Miscut and the worst tilt for a channelled tail

Question. Al ions of 700 keV enter 4H-SiC near the c axis. The dose in the channelled tail, in ions per area, is modelled as

D(θ) = D₀ exp(−θ²/w²),

where θ is the angle between beam and c axis. The assumed parameters are w = 1° and an aligned tail dose D₀ = 10¹³ cm⁻². An off-cut error δ = 0.1° lies in the tilt plane and turns θ into θ + δ. For nominal tilts 0 ≤ θ ≤ 2°, at which tilt is the absolute sensitivity |dD/dθ| largest, and what loss of tail dose does it give to first order in δ?

WRONG ATTEMPT (no marks for the conclusion)

(1) ln D = ln D₀ − θ²/w².
(2) d(ln D)/dθ = −2θ/w².
(3) The tail dose is most sensitive where |d(ln D)/dθ| is largest.
(4) This grows with θ, so the worst tilt is the end of the range, 2°.
(5) The loss there is (2θδ/w²) D(θ) = 7.33 × 10¹⁰ cm⁻².

Symptom

At 2° the whole tail holds 1.83 × 10¹¹ cm⁻², and no loss can exceed that. Yet the same model, taken from 0.707° to 0.807°, loses 8.52 × 10¹¹ cm⁻², which is more. The tilt in line (4) is therefore not the worst.

Faulty line

Line (3). Line (2) is the relative sensitivity, (1/D) dD/dθ. The question asks for dD/dθ, so the factor D(θ), which falls with tilt, must be included before maximising.

MENDED DERIVATION

The ratio of tail doses with and without miscut is

D(θ + δ)/D(θ) = exp[−(2θδ + δ²)/w²].

To first order in δ the fractional change is −2θδ/w². Multiplying by D(θ)/δ gives the absolute sensitivity

S(θ) = |dD/dθ| = (2θ/w²) D₀ exp(−θ²/w²).

Its derivative is

dS/dθ = (2D₀/w²)(1 − 2θ²/w²) exp(−θ²/w²),

which is positive below θ = w/√2 and negative above it. Hence

θ_worst = w/√2 = 0.707°,
S_max = √2 e^(−1/2) D₀/w = 0.858 D₀/w.

The first-order loss is S_max δ = 8.58 × 10¹¹ cm⁻².

At θ = 0 the linear term vanishes. The leading change is −D₀δ²/w², so exact alignment has a second-order error.

The absolute loss of tail dose is plotted against the nominal tilt, to first order in δ and from the full exponential, for δ = +0.1°, w = 1° and D₀ = 10¹³ cm⁻². The first-order loss peaks at the marked tilt w/√2 and is far smaller at 2°, the end of the range. At θ = 0 it vanishes, while the full exponential keeps a small loss.

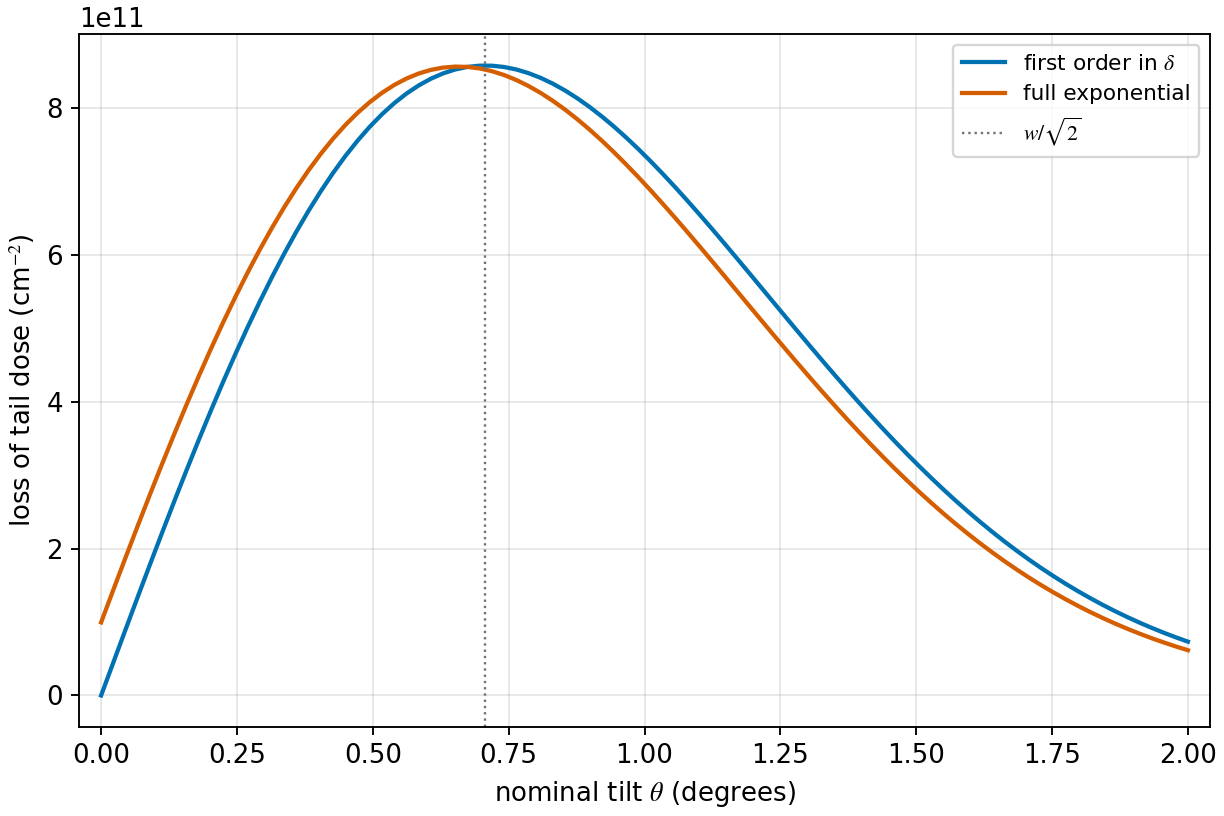

Size of the error

The wrong attempt misplaces the worst tilt by 1.29° and understates the largest first-order loss by a factor of 11.7.

The full exponential, with δ = +0.1°, gives:

Tilt 0°: relative loss 0.995 %, absolute loss 9.95 × 10¹⁰ cm⁻²
Tilt 0.707°: relative loss 14.1 %, absolute loss 8.52 × 10¹¹ cm⁻²
Tilt 2°: relative loss 33.6 %, absolute loss 6.16 × 10¹⁰ cm⁻²

The relative loss is largest at the last tilt, the absolute loss at the middle one. These values belong to the model with the assumed w and D₀.